Hot-spot print-through between thinned tiers: limits and scaling

A processor heats the bottom of a stack of identical memory dies. Its core pattern appears in each die above with a smaller temperature contrast. The print-through p is the ratio of that contrast in one tier to the contrast at the same height in the tier below.

Model and conventions

The state is steady. Each tier has thickness t and uniform, isotropic conductivity k. Each bond has resistance R for unit area (m²·K/W), zero thickness and no lateral conduction. The tiers considered generate no heat. The pattern is cos(wx), with w = 2π/Λ for a period Λ. The stack continues far upward and extends without edges sideways. The mean power belongs to the separate component w = 0.

Write the temperature as A(z)cos(wx) and the upward heat flux as q(z)cos(wx), with q = −k dA/dz. Heat conduction in a tier requires d²A/dz² = w²A. From the bottom face (A₀, q₀) to the top face this gives

A = A₀ cosh(wt) − [q₀/(kw)] sinh(wt)
q = −kwA₀ sinh(wt) + q₀ cosh(wt)

The bond leaves q unchanged and lowers A by Rq. The matrix for one tier and one bond therefore has determinant 1 and trace 2cosh(wt) + kRw sinh(wt). Its eigenvalues are e^m and e^(−m), whose sum is the trace. A bounded solution in a long stack takes the decaying one, so p = e^(−m) with

cosh m = cosh(wt) + (kRw/2) sinh(wt)

Dimensional analysis

The four quantities k, t, R and w involve two independent dimensions, length and power per kelvin. Two groups remain:

θ = wt, the tier thickness on the scale of the pattern
β = kRw, the bond resistance on the scale of the pattern

The law becomes cosh m = cosh θ + (β/2) sinh θ. The right side rises with θ and with β. Finer patterns, thicker tiers and more resistive bonds therefore all reduce p. The conductivity enters m through the product kR alone, so the limits in k are those in R.

Small and large R, or k

For β → 0 at fixed θ, set m = θ + δ. To second order, δ sinh θ + (δ²/2) cosh θ = (β/2) sinh θ, hence

m ≈ θ + β/2 − (β²/8) coth θ

For β → ∞, e^m approaches 2cosh m = β sinh θ + 2cosh θ. Taking the logarithm gives

m ≈ ln(β sinh θ) + (2/β) coth θ

In this limit p falls as 1/R.

Small and large t

For θ → 0 at fixed β, expand both sides: m²/2 + m⁴/24 ≈ βθ/2 + θ²/2. Since m² starts as βθ,

m ≈ √(βθ) · [1 + θ(1 − β²/12)/(2β)]

The leading term is w√(ktR): lateral conduction in the die competes with the bond.

For θ → ∞, write the law in powers of e^θ and solve for e^m:

m ≈ θ + ln(1 + β/2) − [β/(2 + β)]² e^(−2θ)

Each tier now contributes the decay of solid material, and each bond a further factor 1/(1 + β/2).

Small and large w

A change of w moves both groups but keeps their ratio b = β/θ = kR/t, the bond resistance divided by the vertical resistance t/k of the die. For w → 0, the expansion to fourth order gives m² ≈ (1 + b)θ² − b²θ⁴/12, hence

m ≈ θ√(1 + b) · [1 − b²θ²/(24(1 + b))]

The leading term describes a homogeneous block with lateral conductivity k and vertical conductivity k/(1 + b). For w → ∞,

m ≈ wt + ln(kRw/2) + 2/(kRw)

The lumped-tier limit

Let θ → 0 while G = βθ = ktRw² stays fixed. Each die then has one temperature through its thickness, and

cosh m₀ = 1 + G/2

The first correction adds (θ²/2)(1 + G/6) to the right side. Division by sinh m₀ = √(G + G²/4) gives

m − m₀ ≈ θ²(1 + G/6) / [2√(G + G²/4)]

Because cosh θ > 1 and sinh θ > θ, m₀ lies below m. The lumped form overstates print-through.

Where the crossovers lie

• Die term against bond term: the two terms of the law are equal at β tanh θ = 2. For thin tiers this becomes w = √(2/(ktR)), for thick tiers w = 2/(kR).
• Thin against thick tier: the limits θ and 1 of tanh θ meet at θ = 1, or Λ = 2πt.
• Die resistance against bond resistance for slow patterns: b = 1, or t = kR.

Numbers for a core pattern across memory dies

Take a core pattern of period 2 mm and dies of 50 µm. The model assumes k = 120 W/(m·K) and R = 5 mm²·K/W, so all results below belong to this model stack.

The groups are θ = 0.157, β = 1.88 and b = 12. The full law gives m = 0.560 and p = 0.571. A tenfold loss of contrast takes 4.11 tier spacings. The slow-pattern formula gives m = 0.566 from its leading term and 0.560 with its correction.

The die and bond terms are equal at Λ = 0.748 mm. The tier becomes thick at Λ = 0.314 mm, and the die resistance would match the bond resistance at t = 600 µm.

As the period shortens, the full law leaves the slow-pattern limit θ√(1 + b) and joins the thick-tier limit θ + ln(1 + β/2), while the lumped form falls increasingly below it. The curves show the decay m per tier against the period Λ, with t = 50 µm, k = 120 W/(m·K) and R = 5 mm²·K/W held fixed. The vertical lines mark the periods at which the die and bond terms are equal and at which θ = 1.

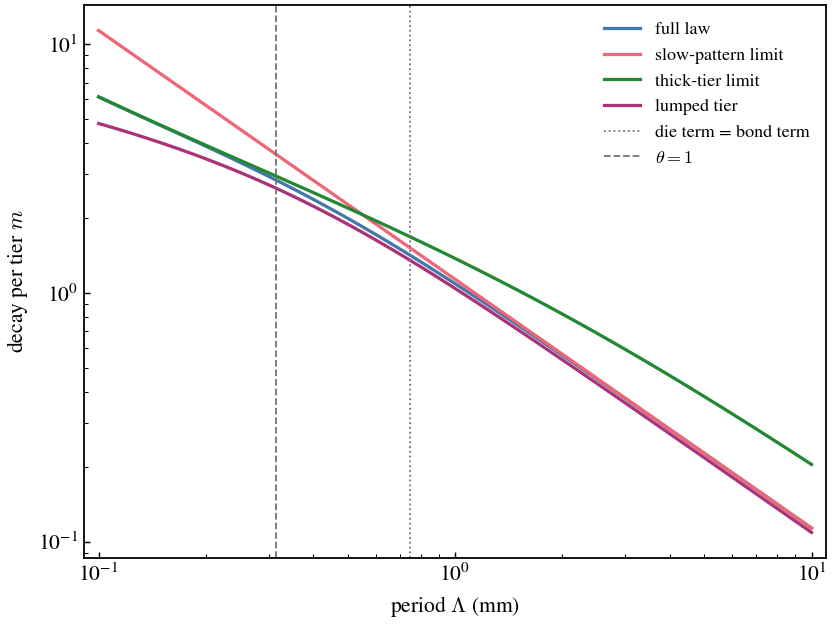

Other periods in the same stack:

Λ (mm) | m, full law | m₀, lumped | p, full law
0.5 | 1.99 | 1.88 | 0.136
1 | 1.09 | 1.04 | 0.337
2 | 0.560 | 0.538 | 0.571
5 | 0.226 | 0.217 | 0.798

Thinning at fixed k and R

Halving the die thickness to 25 µm raises the print-through per tier to 0.677. The original height now holds two tiers and two bonds, which together pass 0.458, less than the 0.571 of the single thicker tier. The slow-pattern limit shows the same trend: the decay per unit height is m/t ≈ w√(1 + kR/t), which grows as t falls.

How long is a long stack?

Let N passive tiers end in an insulated top face. An imagined bond and a mirrored tier above that face carry no flux between them, so the tier temperatures continue symmetrically. At the mid-planes, n = 1 to N,

Aₙ ∝ cosh[m(N + ½ − n)]

Relative to the decaying exponential, the end adds the fraction e^(−m(2N + 1 − 2n)). At the top tier this fraction is e^(−m), however many tiers lie below. In the opposite limit, mN → 0, the ratio of top to first tier is A_N/A₁ ≈ 1 − m²N(N − 1)/2, and the whole stack carries nearly the same pattern.

For 8 dies in the model stack, A_N/A₁ = 0.0311. The exponential alone would give 0.0198. The insulated end thus raises the contrast in the top die, while the decay per tier deep inside a long stack remains e^(−m).